**The result under comment.** HF molecules fill $N$ sites per unit area of a model anodised aluminium chamber wall. Their desorption energies are spread uniformly over a width $W$. The purge starts at $t=0$. At times much longer than the shortest residence time and much shorter than the longest, the desorption flux is close to $Nk_BT/(Wt)$, and the residual coverage falls as the logarithm of purge time.

**Premises.** All sites are full at $t=0$. Each molecule leaves independently, by first-order desorption, and does not return. The temperature is constant. A site of energy $E$ has residence time $\tau=\nu^{-1}e^{E/k_BT}$, with one prefactor $\nu$ for all sites. The shortest and longest residence times are $\tau_s$ and $\tau_\ell$, so that

$$W=k_BT\,\Lambda,\qquad \Lambda=\ln\frac{\tau_\ell}{\tau_s}.$$

## The exercise

The wall is held at 350 K. The following readings of desorption flux per wall area are made up for the exercise and rounded to three figures.

| Purge time (s) | Flux $J$ (cm⁻² s⁻¹) | Use |
|---|---|---|
| 2 | 6.63 × 10¹² | fit, $a$ |
| 20 | 1.02 × 10¹² | check |
| 200 | 1.03 × 10¹¹ | fit, $b$ |
| 2000 | 9.91 × 10⁹ | check |
| 30000 | 2.55 × 10⁸ | fit, $c$ |

Each reading has an independent relative standard error $s=$ 0.03, rounding included. A calibration factor common to all readings has relative standard error $s_{cal}=$ 0.1. Times and temperature are taken as free of error. Find $W$ and $N$.

## Comments on the derivation

**Where the $1/t$ comes from.** The flux is the sum of exponential decays over all sites:

$$J(t)=\frac NW\int_{E_{min}}^{E_{max}}\frac{e^{-t/\tau}}{\tau}\,dE .$$

Since $dE=k_BT\,d\tau/\tau$, the integrand becomes $k_BT\,\tau^{-2}e^{-t/\tau}$, which is $k_BT/t$ times the derivative of $e^{-t/\tau}$ with respect to $\tau$. Hence

$$J(t)=\frac At\left(e^{-t/\tau_\ell}-e^{-t/\tau_s}\right),\qquad A=\frac{Nk_BT}{W}.$$

**What "close to" means.** The bracket lies below 1 by at most $t/\tau_\ell+e^{-t/\tau_s}$, because $1-e^{-x}\le x$. Both terms are small when $\tau_s\ll t\ll\tau_\ell$, and then $J\approx A/t$.

**Where the logarithm comes from.** Put $G(x)=\int_x^\infty u^{-1}e^{-u}\,du$. Integrating the flux from $t$ to infinity gives the residual coverage

$$n(t)=A\left[G(t/\tau_\ell)-G(t/\tau_s)\right].$$

With Euler's constant $\gamma$,

$$G(x)=-\ln x-\gamma+\int_0^x\frac{1-e^{-u}}{u}\,du ,$$

and the last integral lies between 0 and $x$. Also $G(x)\le e^{-x}/x$. For $\tau_s\ll t\ll\tau_\ell$ this leaves

$$n(t)\approx A\left[\ln\frac{\tau_\ell}{t}-\gamma\right].$$

**Why the plateau is not enough.** The product $y=tJ$ is flat in this window, with height $A$. Doubling both $N$ and $W$ leaves $A$ unchanged, so the height gives their ratio. The two ends of the plateau supply $\Lambda$, and then

$$W=k_BT\Lambda,\qquad N=A\Lambda .$$

## Comments on the inversion

**The late end.** At $t_b$ and $t_c$ drop $e^{-t/\tau_s}$, to be checked afterwards. The ratio of the two products then contains $\tau_\ell$ alone:

$$L=\ln\frac{y_b}{y_c},\qquad \tau_\ell=\frac{t_c-t_b}{L},\qquad A=y_b\,e^{t_b/\tau_\ell}.$$

The readings give $\tau_\ell=$ 3.01 × 10⁴ s and $A=$ 2.07 × 10¹³ cm⁻².

**The early end.** At $t_a$ keep both exponentials and solve for the second:

$$\tau_s=-\frac{t_a}{\ln q},\qquad q=e^{-t_a/\tau_\ell}-\frac{y_a}{A}.$$

A solution needs $q>0$. Since $y_a>0$, it then satisfies $\tau_s<\tau_\ell$. Here $\tau_s=$ 1.96 s. The term dropped at $t_b$ is $e^{-t_b/\tau_s}=$ 4.9 × 10⁻⁴⁵, far below $s$, and at $t_c$ it is smaller still relative to the term kept.

**The parameters.** The logarithm is $\Lambda=$ 9.64, so

- $W=$ 291 meV,
- $N=$ 2.00 × 10¹⁴ cm⁻².

**The unused readings.** The fitted flux formula differs from the readings at 20 s and 2000 s by 1.6 % and 2.1 %. Both differences are smaller than $s$.

The product $tJ$ has a broad plateau at height $A$, which falls away towards short times around $\tau_s$ and towards long times around $\tau_\ell$. The curve is the fitted flux formula multiplied by $t$, for a wall at 350 K with $A$, $\tau_s$ and $\tau_\ell$ held at their fitted values; the points are the five readings, treated in the same way. The readings at 2 s and 30000 s lie on the two flanks, which fix the residence times, and the other three lie near the plateau.

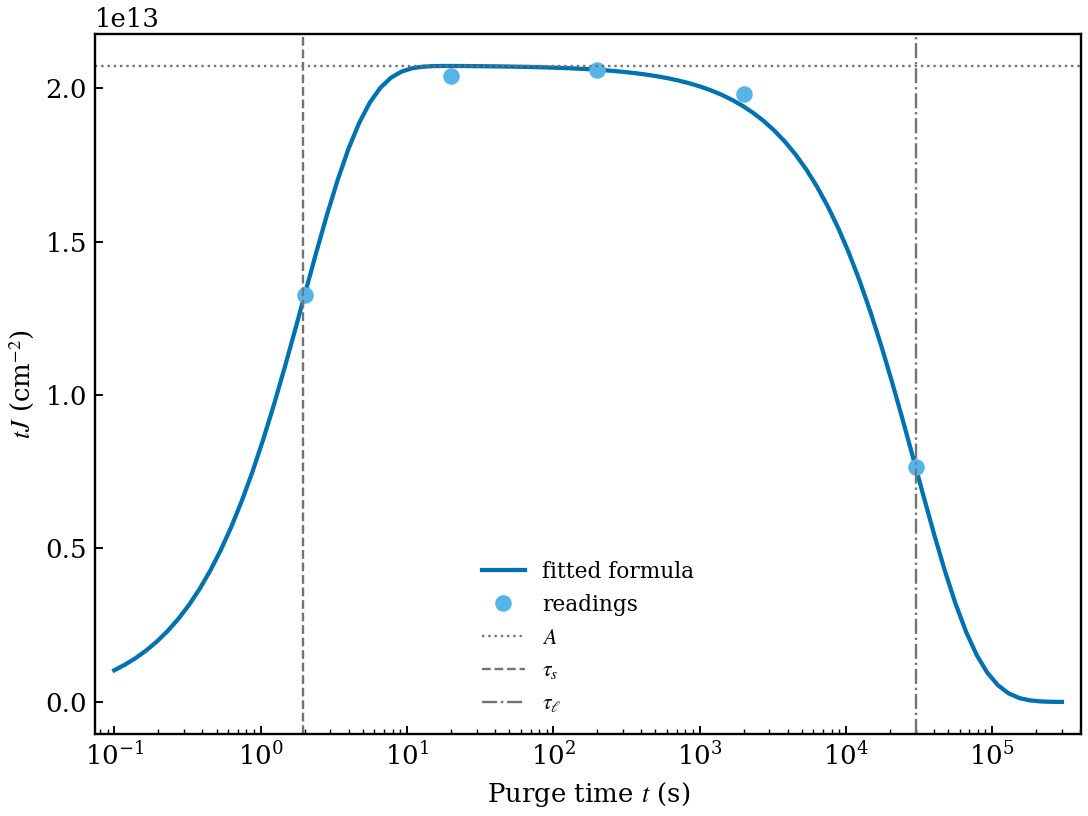

## Comments on the errors

**From readings to residence times.** Let $\delta_a,\delta_b,\delta_c$ be small relative errors of the three fitted readings, and put $r=t_b/(t_c-t_b)$. To first order,

$$\delta\ln\tau_\ell=-\frac{\delta_b-\delta_c}{L},\qquad \delta\ln A=(1+r)\delta_b-r\delta_c .$$

With $x_s=t_a/\tau_s$ and $x_\ell=t_a/\tau_\ell$, differentiating $q=e^{-x_s}$ gives

$$\delta\ln\tau_s=h\,\delta\ln\tau_\ell-g\,(\delta_a-\delta\ln A),$$

$$g=\frac{e^{x_s-x_\ell}-1}{x_s},\qquad h=\frac{x_\ell}{x_s}\,e^{x_s-x_\ell}.$$

**From residence times to $W$.** Subtraction gives $\delta\Lambda=c_a\delta_a+c_b\delta_b+c_c\delta_c$ with

$$c_a=g,\quad c_b=-\frac{1-h}{L}-g(1+r),\quad c_c=\frac{1-h}{L}+gr .$$

The three coefficients add to zero, so a common calibration error cancels from $W$. For independent errors,

$$\sigma_W=k_BT\,s\sqrt{c_a^2+c_b^2+c_c^2}.$$

This is 3.1 meV, or 1.1 % of $W$. The relative error of $W$ is that of the residence-time ratio divided by $\Lambda$.

**From $W$ to $N$.** Since $N=A\Lambda$, $\delta\ln N=\delta\ln A+\delta\Lambda/\Lambda$. The coefficients are

$$n_a=\frac{c_a}{\Lambda},\quad n_b=1+r+\frac{c_b}{\Lambda},\quad n_c=-r+\frac{c_c}{\Lambda}.$$

They add to 1, so the calibration error passes to $N$ in full:

$$\frac{\sigma_N}{N}=\sqrt{s^2\left(n_a^2+n_b^2+n_c^2\right)+s_{cal}^2}.$$

The result is 10 %, of which the independent errors alone would give 2.2 %.

**When to take the early reading.** The factor $g$ carries the error of $y_a$ into $\ln\tau_s$. It is 1.74 here. With the same residence times and $t_a=5\tau_s$ it would be 29.5: the reading would then lie so near the plateau that its small deficit is hard to resolve.

**Why the energies themselves stay open.** The flux contains residence times, and $E=k_BT\ln(\nu\tau)$ needs $\nu$ as well. An assumed $\nu=$ 10¹³ s⁻¹ puts the energies between 0.923 eV and 1.21 eV. A tenfold larger $\nu$ raises both limits by $k_BT\ln 10=$ 69.4 meV, more than $\sigma_W$, and leaves $W$ unchanged.

## Comment on the purge

The full formula for $n(t)$, with the fitted parameters, gives these fractions of sites still occupied:

| Purge time (s) | $n/N$ |
|---|---|
| 20 | 0.699 |
| 200 | 0.461 |
| 2000 | 0.228 |

In the logarithmic window, each tenfold increase in time removes $A\ln 10$ molecules per unit area, a fraction $\ln 10/\Lambda=$ 0.239 of all sites. Equal further reductions in coverage therefore cost equal factors of purge time.